ESCAPE FROM A SQUARE PAD ARRAY: HOW THE CUT BOUND RESPONDS

Setting

Ball grid array, k × k pads, k ≥ 2, pitch p = 0.8 mm. Every pad gets its own trace, led out of the array on one layer without vias. Traces cross neither each other nor foreign pads.
Assumed model values: pad diameter d = 0.4 mm; trace width w = 0.12 mm; every clearance (trace to trace, trace to pad) also equal to w.

Gap between adjacent pads: g = p − d. With n traces it must hold n widths and n + 1 clearances:

  (2n + 1) w ≤ g.   (1)

Here g/w = 3.33, so n = 1: three widths fit, five do not.

The bound

- Draw the closed square through the centres of the outermost pads. It passes k² − (k − 2)² = 4(k − 1) pads and as many gaps.
- The (k − 2)² pads inside must each send a trace through one of these gaps. Outermost pads can leave outward and need no gap.
- At most n traces pass each gap, hence

  (k − 2)² ≤ 4n(k − 1).   (2)

- Expanded: k² − 4(n + 1)k + 4(n + 1) ≤ 0. At k = 2 this holds, so for k ≥ 2 the upper root decides:

  k ≤ K = 2(n + 1) + 2√(n(n + 1)).   (3)

Whole numbers: put q = k − 1 and divide (2) by q. Then q + 1/q ≤ 4n + 2. For integers q ≥ 1 and n ≥ 0 this means q ≤ 4n + 1, because 0 < 1/q ≤ 1. The largest k that passes the cut is

  k* = 4n + 2.   (4)

Setting: K = 6.83, k* = 6. The condition is necessary: a larger array cannot escape. Passing this one cut does not construct a routing.

Question

Each change below is made alone, starting from the setting. Does k* rise, fall or stay, and by how much? Reason first, then calculate.

A. Width and clearance both drop to 0.075 mm.
B. The pitch drops to 0.65 mm; the pads keep their diameter.
C. The pad diameter drops to 0.35 mm.
D. 16 interior pads are omitted; the outermost ring stays complete.
E. One side is blocked: no trace may cross the line through the centres of its outermost pads.

Answer by reasoning

By (4), one more trace per gap adds four rows and four columns. By (1), n changes only when g/w passes an odd whole number.

A. Rises by 4. The gap is unchanged but now holds more than five of the finer widths, and fewer than seven. Two traces pass.

B. Falls by 4. The gap shrinks below three widths. No trace passes, so no interior pad can escape.

C. Stays. The gap widens, but still holds fewer than five widths. The gain is too small for a second trace.

D. Rises by 2. Omitted pads need no crossing, while the boundary gaps remain. At n = 1 the shortage of crossings, (k − 2)² − 4(k − 1), is 1 for k = 7, 8 for k = 8 and 17 for k = 9. Omitting 16 pads covers the second shortage but not the third. Beyond k = 9 the shortage keeps growing, since each step from k to k + 1 adds 2k − 7.

E. Falls by 1. Two effects act in the same direction: k − 1 gaps are lost, and the k − 2 non-corner pads of the blocked side must now leave through the other three sides. At k = 6 there are 20 traces for 15 places; at k = 5 there are 12 for 12.

Answer by calculation

A. g/w = 5.33; n = 2.
   K = 10.9; k* = 10; change +4.

B. g = 0.250 mm; g/w = 2.08; n = 0.
   K = 2; k* = 2; change −4.

C. g = 0.450 mm; g/w = 3.75; n = 1.
   K and k* as in the setting; change 0.

D. With u interior pads omitted, (2) becomes

  (k − 2)² − u ≤ 4n(k − 1),

   and its upper root is

  K_D = 2(n + 1) + √(4n(n + 1) + u).

   For n = 1 and u = 16: K_D = 8.90; k* = 8; change +2.

E. Traces needing a gap: (k − 2)² + (k − 2) = (k − 2)(k − 1). Places on the three open sides: 3n(k − 1). Division by k − 1 > 0 gives

  k ≤ 3n + 2.

   For n = 1: k* = 5; change −1.

Comparison of A and C: both raise g/w, but only A carries it past the next odd number, 5. In this model the cut bound therefore responds to dimensions in steps of four rows, while D and E change the count of traces or places directly and can shift it by other amounts.

The array size k, drawn as continuous, is varied to compare the traces that must cross the cut with the places in its gaps; n is held at 1 for the setting and for D, with 16 interior pads omitted in D, and at 2 for A. Traces overtake places at k = 6.83 in the setting, at 8.90 in D and at 10.9 in A, and the last whole number before each crossing is k*. A reaches its later crossing through a steeper line of places, D through a lowered curve of traces.

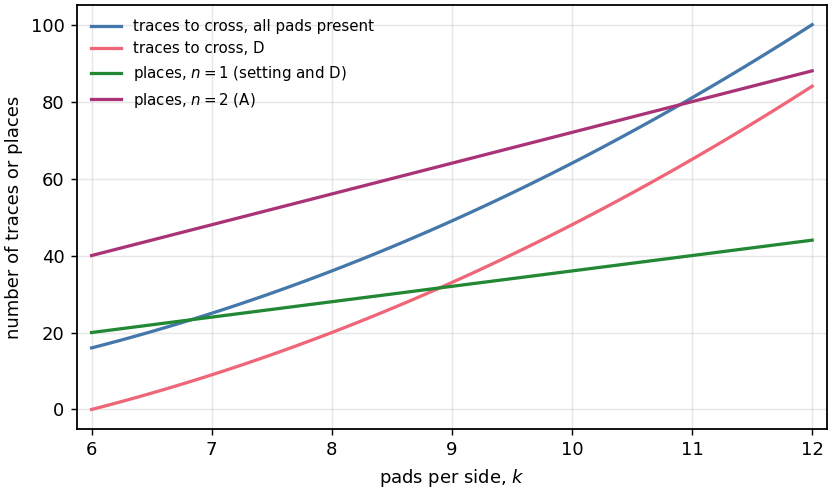

